Dear colleague,

The equilibrium ortho-para ratio of a homonuclear rotor approaches its high-temperature limit faster than any power of $1/T$. I derive this for you twice, from the level sum and from a diffusion equation, and then apply it to a model of your $^{14}\mathrm N_2$ jet.

## The model and the claim

Take a rigid linear rotor with axis $\mathbf n$ and Hamiltonian $H=-B\nabla^2$, where $\nabla^2$ is the Laplacian on the unit sphere and $B>0$ is an energy. Its levels are $BJ(J+1)$, with degeneracy $2J+1$. I write $b=B/k_BT$ and

$$q_{\rm even}=\sum_{J\ \rm even}(2J+1)e^{-bJ(J+1)},\qquad q_{\rm odd}=\sum_{J\ \rm odd}(2J+1)e^{-bJ(J+1)}.$$

The two nuclei are identical, with spin $I$, and the vibronic state is assumed totally symmetric. The exchange $(12)$ of the permutation-inversion group then acts on the spatial wavefunction as the operator $P:\mathbf n\to-\mathbf n$, which multiplies level $J$ by $(-1)^J$.

Of the nuclear spin states, $(2I+1)(I+1)$ are symmetric under exchange and define the ortho species; $(2I+1)I$ are antisymmetric and define the para species. For the model of $^{14}\mathrm N_2$ I assume $I=1$. The total wavefunction of these bosons is symmetric, so even $J$ is ortho, with spin weight $g_J=6$, and odd $J$ is para, with $g_J=3$. With $q=q_{\rm even}+q_{\rm odd}$ and $D=q_{\rm even}-q_{\rm odd}$, the equilibrium ortho-para ratio is

$$R=\frac{2q_{\rm even}}{q_{\rm odd}},\qquad \frac R2-1=\frac{2D}{q-D}. \tag{1}$$

The claim is that, for every $b>0$,

$$D=e^{b/4}\left(\frac{\pi}{b}\right)^{3/2}\sum_{m=0}^{\infty}(-1)^m(2m+1)\,e^{-\pi^2(2m+1)^2/4b}. \tag{2}$$

## First route: Poisson summation

Complete the square, $J(J+1)=(J+\tfrac12)^2-\tfrac14$, to get

$$D=e^{b/4}\sum_{J=0}^{\infty}(-1)^J(2J+1)\,e^{-b(J+1/2)^2}.$$

Under $J\to-1-J$ both $(-1)^J$ and $2J+1$ change sign, while the Gaussian is unchanged. The sum is therefore half the sum over all integers. Since $(-1)^J=\sin[\pi(J+\tfrac12)]$,

$$D=e^{b/4}\sum_{J=-\infty}^{\infty}f(J+\tfrac12),\qquad f(x)=x\sin(\pi x)\,e^{-bx^2}.$$

The function $f$ is smooth and decreases, with all its derivatives, faster than any power. Poisson's formula thus applies, and for half-integer sampling points it reads

$$\sum_{J=-\infty}^{\infty}f(J+\tfrac12)=\sum_{m=-\infty}^{\infty}(-1)^m\hat f(m),\qquad \hat f(m)=\int_{-\infty}^{\infty}f(x)\,e^{-2\pi imx}\,dx.$$

To find $\hat f$, differentiate the Gaussian integral $\int_{-\infty}^{\infty}\cos(\omega x)e^{-bx^2}dx=\sqrt{\pi/b}\,e^{-\omega^2/4b}$ with respect to $\omega$. This gives

$$F(\omega)\equiv\int_{-\infty}^{\infty}x\sin(\omega x)\,e^{-bx^2}dx=\frac{\omega}{2b}\sqrt{\frac{\pi}{b}}\;e^{-\omega^2/4b}.$$

Because $f$ is even, the exponential in $\hat f$ can be replaced by $\cos(2\pi mx)$. Writing the product of sine and cosine as a sum of sines yields

$$\hat f(m)=\tfrac12\left[F\big((1+2m)\pi\big)+F\big((1-2m)\pi\big)\right].$$

The two terms contribute equally to the sum over $m$, as the substitution $m\to-m$ shows. Since $F$ is odd, the terms $m$ and $-1-m$ of the remaining sum are also equal. Hence

$$D=2e^{b/4}\sum_{m=0}^{\infty}(-1)^mF\big((2m+1)\pi\big).$$

Inserting $F$ gives (2).

## Second route: diffusion to the antipode

The sums $q_{\rm even}$ and $q_{\rm odd}$ are the traces of $e^{-H/k_BT}=e^{b\nabla^2}$ over the functions that are even and odd under $P$. Their difference is $\mathrm{Tr}\,(Pe^{b\nabla^2})$, which I now evaluate in the basis of orientations.

By rotational invariance, the kernel $\langle\mathbf n'|e^{b\nabla^2}|\mathbf n\rangle$ is a function $K(\theta,b)$ of the angle $\theta$ between $\mathbf n$ and $\mathbf n'$. It solves

$$\partial_bK=\frac{1}{\sin\theta}\,\partial_\theta(\sin\theta\,\partial_\theta K) \tag{3}$$

and starts at $b=0$ as a unit point source at $\theta=0$. The trace becomes

$$D=\int d\Omega\,\langle-\mathbf n|e^{b\nabla^2}|\mathbf n\rangle=4\pi K(\pi,b). \tag{4}$$

**Lifting the problem.** I construct $K$ from diffusion on the unit three-sphere, the manifold of the group SU(2). Write its points as pairs of complex numbers $\big(\cos\tfrac\theta2\,e^{i\chi},\ \sin\tfrac\theta2\,e^{i\xi}\big)$, with $0\le\theta\le\pi$ and both phases running over $2\pi$. The metric is

$$ds^2=\tfrac14d\theta^2+\cos^2\tfrac\theta2\,d\chi^2+\sin^2\tfrac\theta2\,d\xi^2,$$

so the volume element is $\tfrac14\sin\theta\,d\theta\,d\chi\,d\xi$ and the Laplacian is

$$\Delta=\frac{4}{\sin\theta}\,\partial_\theta\sin\theta\,\partial_\theta+\frac{\partial_\chi^2}{\cos^2(\theta/2)}+\frac{\partial_\xi^2}{\sin^2(\theta/2)}.$$

Let $G$ solve $\partial_bG=\tfrac14\Delta G$ with a unit source at the point $(1,0)$. By symmetry it is a function of $b$ and of the geodesic distance $\alpha$ from the source, where $\cos\alpha=\cos\tfrac\theta2\cos\chi$. Then

$$K(\theta,b)=\frac14\int_0^{2\pi}G(\alpha,b)\,d\chi. \tag{5}$$

To prove (5), note that $G$ does not depend on $\xi$ and that the $\chi$ integral removes the term in $\partial_\chi^2$, so the right side obeys (3). The integral also removes the part of $G$ that is odd in $\cos\tfrac\theta2$, leaving a smooth function of $\cos\theta$. The volume element shows that $2\pi\int_0^\pi K\sin\theta\,d\theta$ equals the integral of $G$, which is 1, and this weight concentrates at $\theta=0$ as $b\to0$. Uniqueness for the diffusion equation on a compact manifold completes the proof.

**Solving by images.** On functions of $\alpha$ the Laplacian is

$$\Delta G=\partial_\alpha^2G+2\cot\alpha\,\partial_\alpha G=\frac{(\partial_\alpha^2+1)(G\sin\alpha)}{\sin\alpha}.$$

The substitution $G=e^{b/4}u/\sin\alpha$ therefore gives the one-dimensional equation $\partial_bu=\tfrac14\partial_\alpha^2u$. Regularity of $G$ requires $u=0$ at $\alpha=0$ and $\alpha=\pi$.

The function $(\pi b)^{-3/2}\alpha\,e^{-\alpha^2/b}$ solves this equation, and adding its images at spacing $2\pi$ gives

$$G(\alpha,b)=\frac{e^{b/4}}{(\pi b)^{3/2}\sin\alpha}\sum_{n=-\infty}^{\infty}(\alpha+2\pi n)\,e^{-(\alpha+2\pi n)^2/b}. \tag{6}$$

The sum is odd about both $0$ and $\pi$, so it meets both boundary conditions. As $b\to0$, $G$ vanishes away from the source and near it tends to the normalised three-dimensional Gaussian $(\pi b)^{-3/2}e^{-\alpha^2/b}$. Thus (6) has the required initial value.

**Evaluating at the antipode.** At $\theta=\pi$ we have $\alpha=\pi/2$ for every $\chi$. Equations (4) to (6) give

$$D=2\pi^2G(\tfrac\pi2,b)=e^{b/4}\left(\frac\pi b\right)^{3/2}\sum_{n=-\infty}^{\infty}(4n+1)\,e^{-\pi^2(4n+1)^2/4b}.$$

The integers $4n+1$, ordered by magnitude, are $1,-3,5,-7,\dots$, that is, $(-1)^m(2m+1)$. This is (2) again.

## The two temperature limits

Factoring out the first term of (2) gives

$$D=D_0\left(1-3e^{-2\pi^2/b}+5e^{-6\pi^2/b}-\dots\right),\qquad D_0=e^{b/4}\left(\frac\pi b\right)^{3/2}e^{-\pi^2/4b}.$$

The magnitude of each term in the bracket is at most $3e^{-2\pi^2/b}$ times that of its predecessor. For $b$ below $2\pi^2/\ln3$, which is 18.0, the terms therefore alternate and decrease, and

$$0<1-\frac{D}{D_0}<3e^{-2\pi^2/b}. \tag{7}$$

It follows that $D/b^N\to0$ as $b\to0$ for every $N$. Asymptotic expansions of $q_{\rm even}$ and $q_{\rm odd}$ in powers of $b$ consequently agree term by term: no power series separates the two sums.

With $y=\sqrt b\,(J+\tfrac12)$, the quantity $be^{-b/4}q$ is a Riemann sum for $\int_0^\infty2ye^{-y^2}dy=1$. Hence $bq\to1$, and (1) becomes

$$\frac R2-1\sim\frac{2\pi^{3/2}}{\sqrt b}\,\exp\left(-\frac{\pi^2k_BT}{4B}\right)\qquad(b\to0).$$

The ratio approaches 2 from above, exponentially in $T$.

To show you how early this high-temperature form sets in, I plot it against $k_BT/B$ together with $R/2-1$ from the direct level sums, for $I=1$. It falls short in the cold, but from about $k_BT=2B$ upward the two curves nearly coincide. On the logarithmic axis they then descend almost in a straight line, whose slope is set mainly by the exponent $-\pi^2k_BT/4B$.

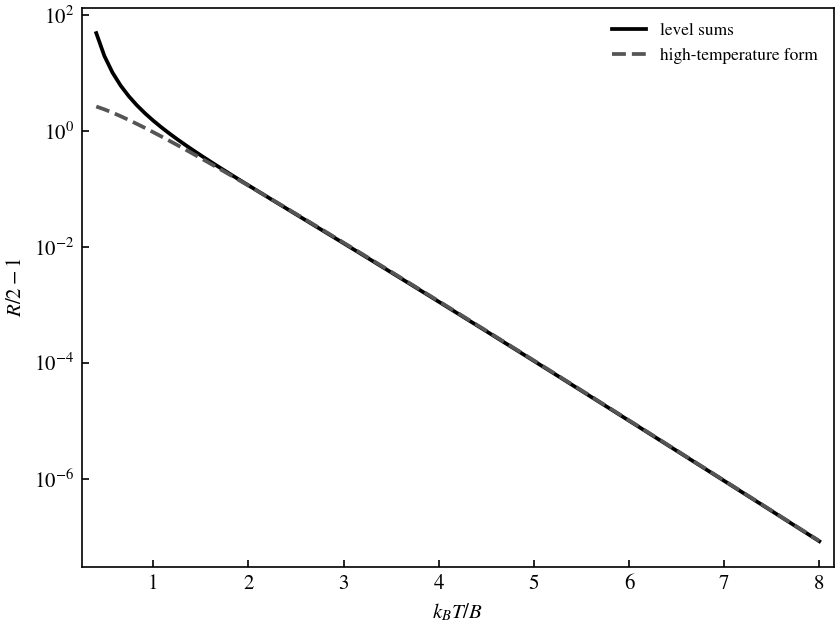

For $b\to\infty$ the lowest levels give $q_{\rm even}\to1$ and $q_{\rm odd}\sim3e^{-2b}$, so $R\sim\tfrac23e^{2b}$. For a model of $\mathrm H_2$, assume $I=\tfrac12$ instead. The total wavefunction is then antisymmetric, which pairs the three ortho spin states with odd $J$. The ortho-para ratio is $3q_{\rm odd}/q_{\rm even}=3(q-D)/(q+D)$. It approaches 3 from below at high temperature and behaves as $9e^{-2b}$ at low temperature.

## Numbers for your jet

For the nitrogen model I take an assumed $B/hc$ of 2 cm⁻¹, so that $B/k_B$ is 2.88 K. The numbers below belong to this model. The columns $D$ and $R/2-1$ come from direct level sums, and $T_{\rm app}$ is defined in (8).

| $T$ (K) | $b$ | $D$ | $D_0$ | $R/2-1$ | $T_{\rm app}$ (K) |
|---|---|---|---|---|---|
| 2 | 1.44 | 0.832 | 0.832 | 4.93 | 5.24 |
| 3 | 0.959 | 0.575 | 0.575 | 1.31 | 5.31 |
| 5 | 0.576 | 0.202 | 0.202 | 0.212 | 6.00 |
| 10 | 0.288 | 0.00732 | 0.00732 | 0.00383 | 10.1 |
| 20 | 0.144 | 3.77 × 10⁻⁶ | 3.77 × 10⁻⁶ | 1.03 × 10⁻⁶ | 20.0 |

In the coldest row, (7) bounds the relative error of $D_0$ by 3.30 × 10⁻⁶.

Suppose your source is in equilibrium at 300 K. There (1), with $D_0$ for $D$, gives $R/2-1$ = 2.2 × 10⁻¹¹⁰, so I set the ortho and para fractions to $\tfrac23$ and $\tfrac13$. Assume that the expansion conserves these fractions and brings the levels within each species to a common rotational temperature $T$. The fractional populations $p_J$ then obey

$$\frac{p_J}{g_J(2J+1)}=\frac{e^{-bJ(J+1)}}{9\,q_s},$$

where $q_s$ is $q_{\rm even}$ or $q_{\rm odd}$ according to the parity of $J$.

If you plot the logarithm of the left side against $J(J+1)$, you obtain two parallel lines of slope $-b$. The odd line lies above the even one by $\ln(q_{\rm even}/q_{\rm odd})=\ln(R/2)$, with $R$ the equilibrium ratio at $T$. This offset is 0.835 at 3 K and 0.00382 at 10 K.

If you instead read a temperature from the two lowest levels through the equilibrium formula $p_1/p_0=\tfrac32e^{-2B/k_BT_{\rm app}}$, you obtain

$$T_{\rm app}=\frac{B/k_B}{b-\tfrac12\ln(R/2)}. \tag{8}$$

As $T\to0$ the denominator tends to $\tfrac12\ln3$, so $T_{\rm app}$ tends to 5.24 K. Two levels of the same parity give $T$ itself, because $q_s$ cancels from their ratio.

## What each route assumes

**The Poisson route** starts from the spectrum. It needs energies proportional to $J(J+1)$, which make the summand Gaussian, and it needs the degeneracy $2J+1$ and exchange sign $(-1)^J$, which together make it symmetric under $J\to-1-J$. Its analytic premise is Poisson's formula for a smooth, rapidly decreasing function. It uses no geometry of the orientations.

**The diffusion route** starts from the geometry. It needs $H$ to be a constant multiple of the Laplacian on the round sphere and the exchange to be the antipodal map. Its analytic premises are that the trace is the integral of the diagonal of the kernel and that the diffusion problem has a unique solution. It uses neither the eigenvalues nor their degeneracies nor Poisson's formula.

**Both routes** take a rigid rotor with a single constant $B$ and hold for every $b>0$. Nuclear spin and the totally symmetric vibronic state enter when $D$ is turned into the ratio (1). The predictions for your jet add three premises: equilibrium in the source, no ortho-para conversion during the expansion, and one rotational temperature shared by the two species.